# Convergence of the surface-potential iteration

The surface potential $\psi_s$ at the source end of a model n-channel transistor must satisfy $u-\psi_s=\gamma F(\psi_s,0)$. Here $u$ is the gate–body voltage beyond flat band, expressed as an energy. The left side is the potential drop left for the oxide, and the right side is the drop required by the charge in the body. The solution is therefore the crossing of the red and blue curves in Fig. 1. The simplest search inserts a trial $\psi_s$ on the right and solves for the next one on the left: horizontally from blue to red, then vertically back to blue.

In Fig. 1a this path closes in on the crossing from alternate sides. Between 0.5 and 0.7 eV the blue curve rises by only about 0.035 eV, a slope of 0.17. Near the crossing, each round therefore reverses the error and leaves about one sixth of it. Most of the charge here is ionized acceptors, whose amount grows roughly as $\sqrt{\psi_s}$.

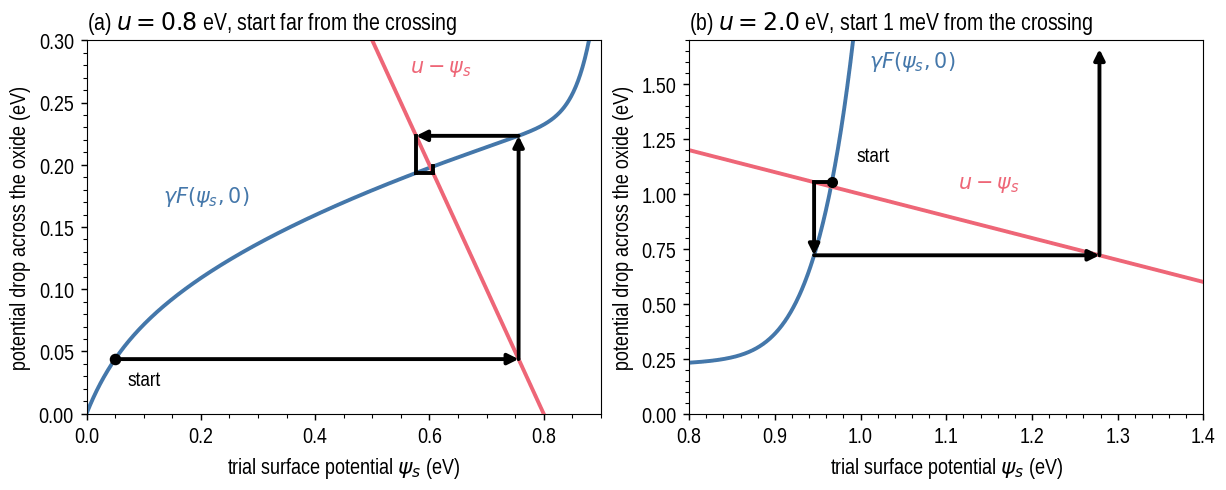

**Figure 1. The same iteration at two gate voltages.** Blue: oxide drop required by the body charge. Red: oxide drop available. Black: successive trials from the marked start. (a) $u=0.8$ eV. (b) $u=2.0$ eV; the last arrow is cut off by the frame. The red line has slope −1 in both panels; the axis scales differ. Calculated with classical (Boltzmann) carriers at a thermal energy of 0.025 eV; in silicon this approximation no longer holds at the surface in (b).

Figure 1b shows that a good starting value does not ensure convergence. The first step turns an error of 1 meV into one of about 20 meV on the other side, so the blue slope at the crossing is near 20. Electrons now dominate the body charge, and the required drop grows e-fold for every 0.05 eV, twice the thermal energy. The second step overshoots the crossing by about 0.31 eV. The final upward arrow must therefore reach roughly $1\ \mathrm{eV}\times e^{0.31/0.05}\approx 500$ eV, and the next trial potential would be near −500 eV.

The same path also contains a remedy. Followed backwards, from red horizontally to blue, it reduces the error from 0.31 eV to 20 meV and then to 1 meV. This reversed iteration solves the blue relation for $\psi_s$ at a given oxide drop, so its error factor is the reciprocal of the blue slope. For the same reason it would diverge from the crossing in Fig. 1a. A bracketing search works in both cases: one curve rises while the other falls, so their difference changes sign only once.